STATIC IR DROP OF A UNIFORMLY LOADED POWER RAIL

1. Premises and conventions

A straight supply rail runs from x = 0 to x = L. Cells along it draw current out of it. The premises are:

(a) Steady state. Currents and potentials do not depend on time.
(b) The rail has constant resistance per length r > 0. For a metal of resistivity ρ and constant cross-section of width w and thickness t, with the current spread evenly over that cross-section, r = ρ/(w t).
(c) The cells draw a constant current per length i > 0, independent of the local rail voltage. The total load current is iL.
(d) A feed is an ideal voltage source joined to an end of the rail. It holds that end at its own voltage whatever current it delivers.

Conventions:

V(x) is the rail potential.
I(x) is the rail current, positive when it flows toward larger x.
V₀ is the voltage of the feed at x = 0.
u(x) = V₀ − V(x) is the drop, so u(0) = 0 and a positive u means a reduced supply.
A prime denotes d/dx.

The drop u belongs to the supply rail alone. The ground rail enters in section 8.

2. The rail equation

Current balance. Take the slice from x to x + Δ. Current I(x) enters, I(x + Δ) leaves along the rail, and iΔ leaves into the cells. In steady state no charge accumulates, so

I(x) = I(x + Δ) + iΔ.

Divide by Δ and let Δ → 0:

I′(x) = −i. (1)

Ohm's law. The potential falls in the direction of the current, by r I per length. Hence V′ = −r I, and since u = V₀ − V,

u′(x) = r I(x). (2)

Differentiate (2), with r constant, and insert (1):

u″(x) = −r i. (3)

The drop is therefore a parabola that opens downward. Its two constants of integration are fixed by the conditions at the two ends, and these conditions are what distinguishes the feeding schemes.

3. Feed at one end

The feed sits at x = 0. The end x = L is open, so no current passes it:

u(0) = 0, I(L) = 0.

Integrate (1) from x to L:

I(L) − I(x) = −i(L − x), so I(x) = i(L − x). (4)

The rail at x carries the current of all cells beyond x. At the feed this gives I(0) = iL, the whole load.

Integrate (2) from 0 to x with (4):

u(x) = r i ∫₀ˣ (L − y) dy = r i (Lx − x²/2). (5)

Maximum. By (2) and (4), u′ = r i (L − x), which is positive for x < L. The drop grows all the way along the rail and is largest at the open end:

u₁ = u(L) = r i L²/2. (6)

Reading of the factor 1/2. The rail has total resistance rL and total load iL. If the whole load sat at the far end, the drop there would be (rL)(iL) = r i L². With the load spread uniformly, the rail current falls linearly from iL to 0. Its mean is iL/2, and the drop is rL times this mean.

4. Feeds at both ends, equal voltage

Now both ends are held at V₀:

u(0) = 0, u(L) = 0.

The current I(0) from the left feed is not known in advance. Integration of (1) from 0 gives

I(x) = I(0) − i x.

Insert this in (2) and integrate over the whole rail:

u(L) − u(0) = r [I(0) L − i L²/2].

The left side is zero, so

I(0) = iL/2, I(x) = i(L/2 − x). (7)

At the right end I(L) = −iL/2. The minus sign means flow toward smaller x, so the right feed also delivers iL/2 into the rail. The two feeds share the load equally.

Integrate (2) from 0 to x with (7):

u(x) = r i ∫₀ˣ (L/2 − y) dy = r i x(L − x)/2. (8)

Maximum. The slope u′ = r i (L/2 − x) is positive for x < L/2 and negative for x > L/2. The largest drop is at the middle:

u₂ = u(L/2) = r i L²/8. (9)

Comparison of (6) and (9) gives u₁/u₂ = 4 at equal r, i and L.

5. The factor 4 from a cut

By (7), I(L/2) = 0. Cutting the rail at its middle interrupts no current, so all potentials stay as they are. What remains is two separate rails of length L/2, each fed at one end and open at the other. Result (6) applies to each with L replaced by L/2:

r i (L/2)²/2 = r i L²/8.

This is (9) again. The second feed halves the length that each feed serves, and the drop goes with the square of that length.

The same scaling gives the permitted length. For a drop budget U, set u₁ = U or u₂ = U and solve for L:

one feed: L₁ = √(2U/(r i)),
two feeds: L₂ = √(8U/(r i)) = 2L₁. (10)

6. Unequal feed voltages

Equality of the two feed voltages was used in section 4. Let the right feed now be lower by δ ≥ 0, with the ends named so that the higher voltage is at x = 0. Then

u(0) = 0, u(L) = δ.

The function

u(x) = r i x(L − x)/2 + δ x/L (11)

satisfies (3), because the added term is linear in x, and it meets both end conditions. Two solutions of (3) differ by a linear function, and a linear function that vanishes at both ends is zero. So (11) is the one solution.

From (2), the current is

I(x) = i(L/2 − x) + δ/(rL).

It vanishes at

x* = L/2 + δ/(r i L). (12)

This point lies on the rail if δ ≤ r i L²/2. The drop is then largest there:

u(x*) = (r i L²/8) [1 + 2δ/(r i L²)]². (13)

Two limits tie this to the earlier results:

δ = 0 gives r i L²/8 at the middle, which is (9).
δ = r i L²/2 gives x* = L and u = r i L²/2, which is (6). The right feed then delivers −I(L) = iL/2 − δ/(rL) = 0, so it could be removed.

For δ > r i L²/2 the current I is positive along the whole rail. The largest drop is then δ, at x = L, and the right feed takes current out of the rail.

7. Separate cells instead of a continuous load

Let N equal cells each take a length L/N of the rail and draw the current iL/N at the middle of that length. The taps are at

x_k = (k − 1/2)L/N, k = 1, …, N.

With fixed load currents the circuit equations are linear, so the drops caused by the individual taps add.

One feed. The current of tap k flows through the rail from 0 to x_k. At every point beyond x_k it causes the drop r x_k iL/N. At the open end all taps count in this way:

u(L) = Σ_k r x_k iL/N = (r i L²/N²) Σ_k (k − 1/2).

The sum from k = 1 to N is N(N + 1)/2 − N/2 = N²/2. Hence

u(L) = r i L²/2 for every N. (14)

No rail current flows beyond the last tap, so the last cell sees this same drop. Before it the drop rises toward larger x, so (14) is the maximum.

Two equal feeds. A tap at x_k draws its current from both sides. The two paths have resistances r x_k and r(L − x_k) and the same voltage across them, so the left feed supplies the fraction (L − x_k)/L and the right feed the fraction x_k/L. For a tap in the left half, the current from the right feed passes the middle of the rail. The drop it causes there is

r (L/2)(x_k/L)(iL/N) = (r x_k/2)(iL/N).

A tap in the right half gives the same expression with L − x_k in place of x_k.

Even N = 2p. Each half holds p taps, and the two halves contribute equally:

u(L/2) = 2 · (r/2)(iL/N)(L/N) Σ_k (k − 1/2), k = 1, …, p.

The sum is p²/2 = N²/8, so

u(L/2) = r i L²/8. (15)

Odd N = 2p + 1. One tap sits at the middle and adds (rL/4)(iL/N). The other taps add (r i L²/N²) p²/2. With p = (N − 1)/2,

u(L/2) = (r i L²/(8N²)) [(N − 1)² + 2N] = (r i L²/8)(1 + 1/N²). (16)

These are the maxima. By mirror symmetry the rail current flows toward the middle from both sides, so the drop does not decrease on the way there. For even N the piece of rail between the two middle taps carries no current, and both of these cells see the value (15).

The continuous result thus holds for every N with one feed and for every even N with two. For odd N with two feeds the relative excess is 1/N².

8. Mean drop, heat and the ground rail

The heat produced in the rail per time is P = ∫ r I² dx over its length. With (2), r I² = I u′. Integrate by parts and use (1):

P = I(L)u(L) − I(0)u(0) + i ∫ u dx.

The end terms vanish in both schemes. With one feed, u(0) = 0 and I(L) = 0. With two equal feeds, u(0) = u(L) = 0. So P = i ∫ u dx: the heat equals the power that the cells lose through the reduced voltage. Insertion of (4) and (7) gives

one feed: P = r i² L³/3, mean drop P/(iL) = r i L²/3,
two feeds: P = r i² L³/12, mean drop r i L²/12. (17)

In both schemes the mean drop is 2/3 of the maximum.

Ground rail. Let each cell return its current at the same x to a parallel ground rail with the same r, grounded at the same ends at which the supply rail is fed. The ground current flows in the opposite direction, toward the grounded ends. The ground potential g(x) then obeys g″ = −r i with the same end conditions as u, so g(x) = u(x). The voltage across a cell is

V(x) − g(x) = V₀ − 2u(x). (18)

The supply rail loses u and the ground rail rises by u.

9. Illustration: a cell rail in a logic block

Take a model of a copper standard-cell rail in a 28 nm logic block. Its electrical and cross-section data are assumed, so the results are those of the model.

Assumed effective resistivity: ρ = 40 Ω nm
Assumed width: w = 100 nm
Assumed thickness: t = 90 nm
Assumed load: i = 2 µA/µm
Given length: L = 50 µm
Given feed voltage: V₀ = 0.9 V
Given drop budget for the supply rail: U = 10 mV

Resistance per length:
r = ρ/(w t) = 4.44 Ω/µm.

Totals:
rL = 222 Ω and iL = 0.100 mA.

One feed, from (6):
u₁ = r i L²/2 = 11.1 mV at the open end, or 1.23 % of V₀.

Two equal feeds, from (9):
u₂ = r i L²/8 = 2.78 mV at the middle, or 0.309 % of V₀.

The rail with one feed exceeds the budget, and the rail with two feeds meets it. The permitted lengths from (10) are L₁ = 47.4 µm and L₂ = 94.9 µm, and the given length lies between them.

The drop u is plotted against x/L for both feeding schemes, from (5) and (8), with r = 4.44 Ω/µm, i = 2 µA/µm and L = 50 µm held fixed. With one feed it crosses the budget at x/L = 0.68 and keeps rising to the open end. With two equal feeds it peaks at the middle and stays below the budget along the whole rail.

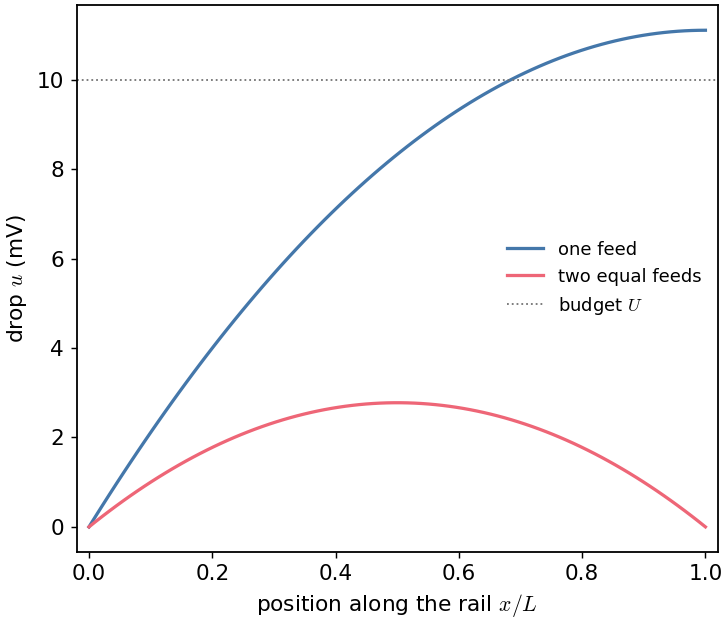

With a matching ground rail, (18) gives the smallest voltage across a cell: 0.8778 V with feeds at one end and 0.8944 V with feeds at both ends.